# Memory correction to the noise of a metallic single-electron transistor: limits and scaling

## Conventions and the general result

Electrons are counted positive from the left lead L to the right lead R. Charge-state probabilities obey a master equation with memory. Its Laplace-transformed kernel, with counting field $\chi$, is $W(\chi,z)=\int_0^\infty dt\,e^{-zt}W(\chi,t)$. Its columns sum to zero at $\chi=0$, which is conservation of probability. The kernel is assumed to have a $z$-derivative at $z=0^+$.

The long-time generating function of the transferred number $N$ is $\langle e^{i\chi N}\rangle\sim e^{t z_0(\chi)}$, where

$$z_0=\lambda_0(\chi,z_0),\qquad z_0(0)=0,$$

and $\lambda_0$ is the eigenvalue of $W$ that vanishes at $\chi=0$. Cumulants per time are $c_k=\partial^k z_0/\partial(i\chi)^k$ at $\chi=0$. The mean current has magnitude $e c_1$, and the one-sided zero-frequency noise is $2e^2c_2$.

Let primes denote derivatives in $i\chi$. Conservation gives $\lambda_0(0,z)=0$ for every $z$ near zero, so $\partial_z\lambda_0=\partial_z^2\lambda_0=0$ at $\chi=0$. Differentiating the pole equation once and twice gives

$$c_1=\lambda_0',\qquad c_2=\lambda_0''+2c_1\,\partial_z\lambda_0' .$$

Let $\langle\cdot\rangle$ be the average with the row vector of ones on the left and the stationary vector $p$ on the right. Set $Q=1-p\,(1,1,\dots)$ and $R=QW^{-1}Q$, the inverse being taken in the range of $Q$. The stationary vector at finite $z$ obeys $W(0,z)p(z)=0$, hence $\partial_zp=-R\,(\partial_zW)\,p$. Perturbation theory then yields

$$c_1=\langle W'\rangle,$$
$$c_2=\langle W''\rangle-2\langle W'RW'\rangle+2c_1\big[\langle\partial_zW'\rangle-\langle W'R\,\partial_zW\rangle\big].$$

The mean current contains no $z$-derivative, so it has no memory correction. The bracket is the $z$-derivative of $c_1(z)$, the stationary current computed with the kernel frozen at $z$. The memory part of the noise is therefore $2c_1\,\partial_zc_1(z)|_{0}$.

**Order counting.** Write $W=W_1+W_2+\dots$ in powers of the tunnel conductances. $W_1$ is sequential tunnelling and $W_2$ is the cotunnelling order. Since $R$ scales as the inverse of $W_1$, the bracket is of first order. With a first-order $c_1$ the memory noise is of second order, the order at which $W_2$ enters $\lambda_0''$. The noise to cotunnelling order thus needs $W_2(\chi,0)$ and $\partial_zW_1$.

## The transistor kernel

The model keeps two island charge states, 0 and 1. Leads and island are in thermal equilibrium at temperature $T$, and each junction has many weakly transmitting channels. The dimensionless conductances are $g_r=h/(e^2R_r)$, with $R_r$ the resistance of junction $r$.

An electron entering from L releases the energy $E_L$. An electron leaving to R releases $E_R$. Reverse steps release $-E_L$ and $-E_R$. The bias obeys $E_L+E_R=eV>0$, and the gate sets how it is shared.

Second-order time-dependent perturbation theory in the tunnel amplitude gives a rate broadened by a Lorentzian of half-width $\hbar z$:

$$\Gamma_r(E,z)=\frac{g_r}{h}\int\frac{d\omega}{\pi}\,\frac{\hbar z\;\nu(\omega)}{(\omega-E)^2+(\hbar z)^2},$$
$$\nu(\omega)=\frac{\omega}{1-e^{-\omega/kT}}\,\frac{D^2}{D^2+\omega^2}.$$

$D$ is a high-energy cutoff, the same for both junctions. Subtracting $\nu(E)$ and differentiating at $z=0^+$ gives

$$\partial_z\Gamma_r=\frac{g_r}{2\pi^2}L(E),\qquad L(E)=\int_0^\infty\!ds\,\frac{\nu(E+s)+\nu(E-s)-2\nu(E)}{s^2}.$$

To evaluate $L$, split $\omega/(1-e^{-\omega/kT})$ into $\omega/2$ and $(\omega/2)\coth(\omega/2kT)$. The odd part contributes $-\pi E/D$ to leading order. The even part is $kT\sum_n\omega^2/(\omega^2+\omega_n^2)$ with $\omega_n=2\pi nkT$, summed over all integers. Convolving Lorentzians adds their half-widths. Dropping terms of order $E/D$ and $kT/D$ here and below, one finds, with $\epsilon=|E|/2\pi kT$,

$$L=\ln\frac{D}{2\pi kT}+\gamma_E+\sum_{n\ge1}\left[\frac{n(n^2-\epsilon^2)}{(n^2+\epsilon^2)^2}-\frac1n\right],$$

where $\gamma_E$ is Euler's constant. $L$ is even in $E$.

At $z=0$ the rates are $(g_r/h)(s_r\pm E_r/2)$, with $s_r=(E_r/2)\coth(E_r/2kT)$. Because $L$ is even, a small $z$ shifts $s_r$ by $\hbar zL_r/\pi$ and leaves $E_r$ alone. The two-state stationary current is

$$c_1(z)=\frac{g_Lg_R}{2h}\,\frac{s_LE_R+s_RE_L}{g_Ls_L+g_Rs_R}.$$

Define the memory part of the Fano factor as $\Delta F=2\,\partial_zc_1(z)|_0$. Differentiation and cancellation of equal terms give the working formula

$$\boxed{\Delta F=\frac{g_Lg_R}{2\pi^2}\,\frac{(g_RE_R-g_LE_L)(s_RL_L-s_LL_R)}{(g_Ls_L+g_Rs_R)^2}}$$

The second-order memory noise is $c_1\Delta F$, with $c_1$ taken at sequential order.

## Dimensional analysis

The kernel and both cumulants have dimension 1/time, and $\partial_zW$ is dimensionless. Hence $\Delta F$ depends on $g_L$, $g_R$ and three energy ratios:

$$\Delta F=\Phi\!\left(g_L,g_R;\frac{E_L}{kT},\frac{E_R}{kT},\frac{D}{kT}\right).$$

Multiplying both conductances by a factor $\kappa$ multiplies $\Delta F$ by $\kappa$. The sequential Markovian Fano factor is unchanged, because all its rates share that factor.

The formula has three lines of zeros:

- $E_L=-E_R$, which is zero bias. Here $c_1$ vanishes too, so the memory noise starts at order $V^2$ and the equilibrium noise has no memory part at this order.
- $E_L=E_R$, an equal share of the bias, for any ratio of conductances.
- $g_LE_L=g_RE_R$, which at zero temperature means equal entrance and exit rates.

## Temperature: two limits of each thermal function

For $|E|\ll kT$, expanding the sum and the hyperbolic cotangent gives

$$L\simeq L_0-3\zeta(3)\left(\frac{E}{2\pi kT}\right)^2,\quad L_0=\ln\frac{D}{2\pi kT}+\gamma_E,\quad s\simeq kT+\frac{E^2}{12kT}.$$

For $|E|\gg kT$, note that each summand of $L$ is $\partial_\epsilon[\epsilon n/(n^2+\epsilon^2)]$ minus $1/n$. The Euler–Maclaurin formula then gives

$$L\simeq\ln\frac{D}{|E|}-1+\frac{\pi^2}{3}\left(\frac{kT}{E}\right)^2,\qquad s\simeq\frac{|E|}{2},$$

where the correction to $s$ is exponentially small in $|E|/kT$.

The leading forms of $L$ meet at $|E|=2\pi e^{-1-\gamma_E}kT$, that is 1.30 $kT$. Those of $s$ meet at $|E|=2kT$. These two energies mark the thermal crossover.

**High temperature,** $|E_L|,|E_R|\ll kT$. The constant parts of $s_RL_L-s_LL_R$ cancel, and the quadratic terms leave

$$\Delta F\simeq\frac{g_Lg_R}{2\pi^2(g_L+g_R)^2}\,\frac{(g_RE_R-g_LE_L)(E_R^2-E_L^2)}{(kT)^3}\left[\frac{L_0}{12}+\frac{3\zeta(3)}{4\pi^2}\right].$$

At a fixed share of the bias this grows as $V^3$. Since $c_1$ is linear in $V$ in this limit, the memory noise then grows as $V^4$. At a fixed offset $E_L=E\neq0$ with $V\to0$, instead, $\Delta F\propto V$ and the memory noise is quadratic in $V$.

**Zero temperature in the conducting window,** $E_L,E_R>0$. With $\ell_r=\ln(D/E_r)-1$,

$$\Delta F=\frac{g_Lg_R}{\pi^2}\,\frac{(g_RE_R-g_LE_L)(E_R\ell_L-E_L\ell_R)}{(g_LE_L+g_RE_R)^2}.$$

At fixed $x=E_L/eV$ the bias enters through $\ln(D/eV)$ alone.

## Conductance ratio

At zero temperature the ratio of the entrance rate to the exit rate is $r=g_LE_L/(g_RE_R)$. The last formula becomes

$$\Delta F=\frac{g_L}{\pi^2}\left(\ell_L-\frac{E_L}{E_R}\ell_R\right)\frac{1-r}{(1+r)^2}.$$

- For $r\ll1$ the last factor is $1-3r$ to first order. The slow entrance junction sets the size through $g_L$.
- For $r\gg1$ the same statements hold with L and R exchanged and $r$ replaced by $1/r$.
- The crossover is at $r=1$, where $\Delta F$ changes sign.

If $g_L\ne g_R$, the zeros at $E_L=E_R$ and at $r=1$ are distinct, and $\Delta F$ is negative between them. If $g_L=g_R$ they merge into a double zero, so $\Delta F$ touches zero there without changing sign.

## Threshold of a junction

Let $E_L\to0^+$ at zero temperature with $E_R$ fixed. Then

$$\Delta F\to\frac{g_L}{\pi^2}\left(\ln\frac{D}{E_L}-1\right),$$

which grows logarithmically. Temperature stops the growth. At $E_L=0$ and $kT\ll E_R$, inserting $s_L=kT$ and $L_L=L_0$ in the boxed formula gives

$$\Delta F=\frac{g_LL_0}{\pi^2}\left[1-\frac{2kT}{E_R}\left(\frac{\ell_R}{L_0}+\frac{2g_L}{g_R}\right)+\dots\right].$$

The leading term reaches one at $g_L^*=\pi^2/L_0$. There the memory noise equals the sequential mean rate, so $g_L\ll g_L^*$ is a condition for ordering the noise by powers of conductance.

## Coulomb blockade: the cotunnelling regime

Take $T=0$ and $E_L=-\delta<0$, so that $E_R=eV+\delta$. Charge state 0 is stable and the sequential current vanishes. The second-order memory noise, $c_1\Delta F$ with the sequential $c_1$, vanishes with it.

The leading current comes from inelastic cotunnelling: an electron enters from L and another leaves to R through the virtual state 1. Each junction contributes $g_r/4\pi^2$ to the squared amplitude times densities of states. If the first step creates excitations of total energy $s$, the virtual state costs $\delta+s$. The golden rule gives

$$\gamma=\frac{g_Lg_R}{8\pi^3\hbar}\int_0^{eV}\!ds\,\frac{s(eV-s)}{(\delta+s)^2}$$
$$=\frac{g_Lg_R}{8\pi^3\hbar}\left[(eV+2\delta)\ln\!\left(1+\frac{eV}{\delta}\right)-2eV\right].$$

Its two limits are

$$\gamma\simeq\frac{g_Lg_R}{48\pi^3\hbar}\frac{(eV)^3}{\delta^2}\left(1-\frac{eV}{\delta}\right)\quad(eV\ll\delta),$$
$$\gamma\simeq\frac{g_Lg_R}{8\pi^3\hbar}\,eV\left(\ln\frac{eV}{\delta}-2\right)\quad(eV\gg\delta).$$

The crossover parameter is $eV/\delta$. Transfer from R to L would require energy at $T=0$, so to this order $z_0=\gamma(e^{i\chi}-1)$ and $c_1=c_2=\gamma$.

Memory enters one order later. The bracket in $c_2$ is of first order and multiplies $c_1=\gamma$. Relative to $\gamma$, the third-order memory term is

$$\Delta F_b=\frac{g_Lg_R}{\pi^2}\,\frac{E_R\ell_L-\delta\,\ell_R}{g_L\delta+g_RE_R},\qquad \ell_L=\ln\frac D\delta-1,\quad \ell_R=\ln\frac D{E_R}-1.$$

For $eV\ll\delta$ it tends to $\dfrac{g_Lg_R}{\pi^2(g_L+g_R)}\dfrac{eV}{\delta}\ln\dfrac D\delta$.

## Numbers for a model transistor

The assumed parameters are $g_L$ = 0.05, $g_R$ = 0.1 and $D$ = 200 meV. The junction resistances are then 516 kΩ and 258 kΩ. All values below are the model's.

At $eV$ = 2 meV the zero-temperature formulas give the following table. $F_1=1-2r/(1+r)^2$ is the sequential Markovian Fano factor.

| $x=E_L/eV$ | $c_1$ (1/ns) | $F_1$ | $\Delta F$ |
|---|---|---|---|
| 0.1 | 2.29 | 0.900 | 0.0236 |
| 0.3 | 5.97 | 0.709 | 0.00840 |
| 0.6 | 8.29 | 0.510 | −0.00110 |
| 0.9 | 3.96 | 0.702 | 0.0290 |

The third row lies between $x=1/2$ and $x=g_R/(g_L+g_R)$ = 0.667, hence its negative sign.

The plot below shows the zero-temperature $\Delta F$ against $x$ around its zeros, for $g_L$ = 0.05 and for $g_L=g_R$, with $g_R$ = 0.1, $D$ = 200 meV and $eV$ = 2 meV held fixed. For unequal conductances the curve is negative between the two marked zeros, while for equal conductances it only touches zero at $x=1/2$.

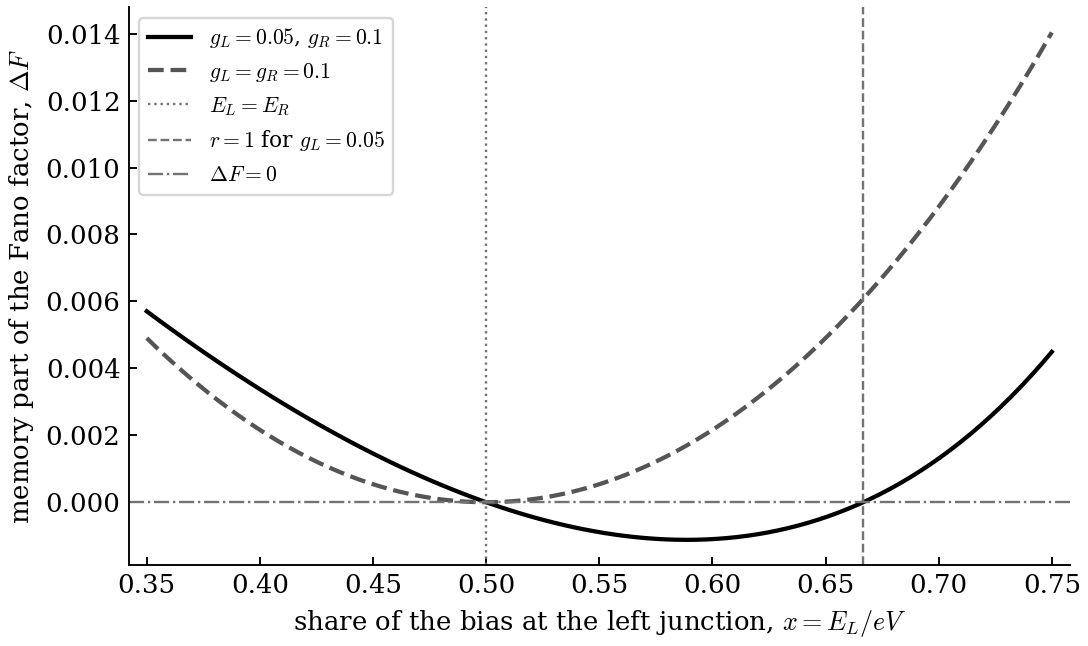

At the left threshold, $E_L=0$, with the same bias and $T$ = 1 K:

- $kT$ is 0.0862 meV, and the thermal crossover of $L$ lies at 0.112 meV.
- The sum of all rates times $\hbar$ is 0.0332 meV, which is below $kT$.
- The limit $g_LL_0/\pi^2$ is 0.0329. The boxed formula, with the low-temperature forms for the right junction, gives 0.0288.
- The ordering condition compares $g_L$ with $g_L^*$ = 1.52.

At the same temperature, a bias of 0.02 meV and $x$ = 0.1, the high-temperature formula gives $\Delta F$ = 6.05 × 10⁻⁶.

In blockade at $T=0$, with $\delta$ = 2 meV and $eV$ = 0.5 meV, the cotunnelling rate is $\gamma$ = 1.27 × 10⁵ s⁻¹. The third-order memory ratio is $\Delta F_b$ = 0.00326.

## Regimes at a glance

| Regime | Leading memory contribution relative to $c_1$ | Boundary |
|---|---|---|
| $\lvert E_L\rvert,\lvert E_R\rvert\ll kT$ | proportional to $g\,E^3/(kT)^3$, with a logarithm of $D/kT$ | $\lvert E\rvert\sim kT$ |
| Conducting window, $T=0$ | first order in $g$, with $\ln(D/eV)$ | sign changes at $E_L=E_R$ and $r=1$ for $g_L\ne g_R$ |
| Left threshold, $kT\ll E_R$ | $g_LL_0/\pi^2$ | $E_L\sim kT$ |
| Blockade, $T=0$, $eV\ll\delta$ | first order in $g$, times $(eV/\delta)\ln(D/\delta)$ | $eV\sim\delta$ |

In the first three rows $c_1$ is of first order, so the memory noise belongs to the cotunnelling order. In the last row $c_1$ is of second order, so the memory noise is of third order.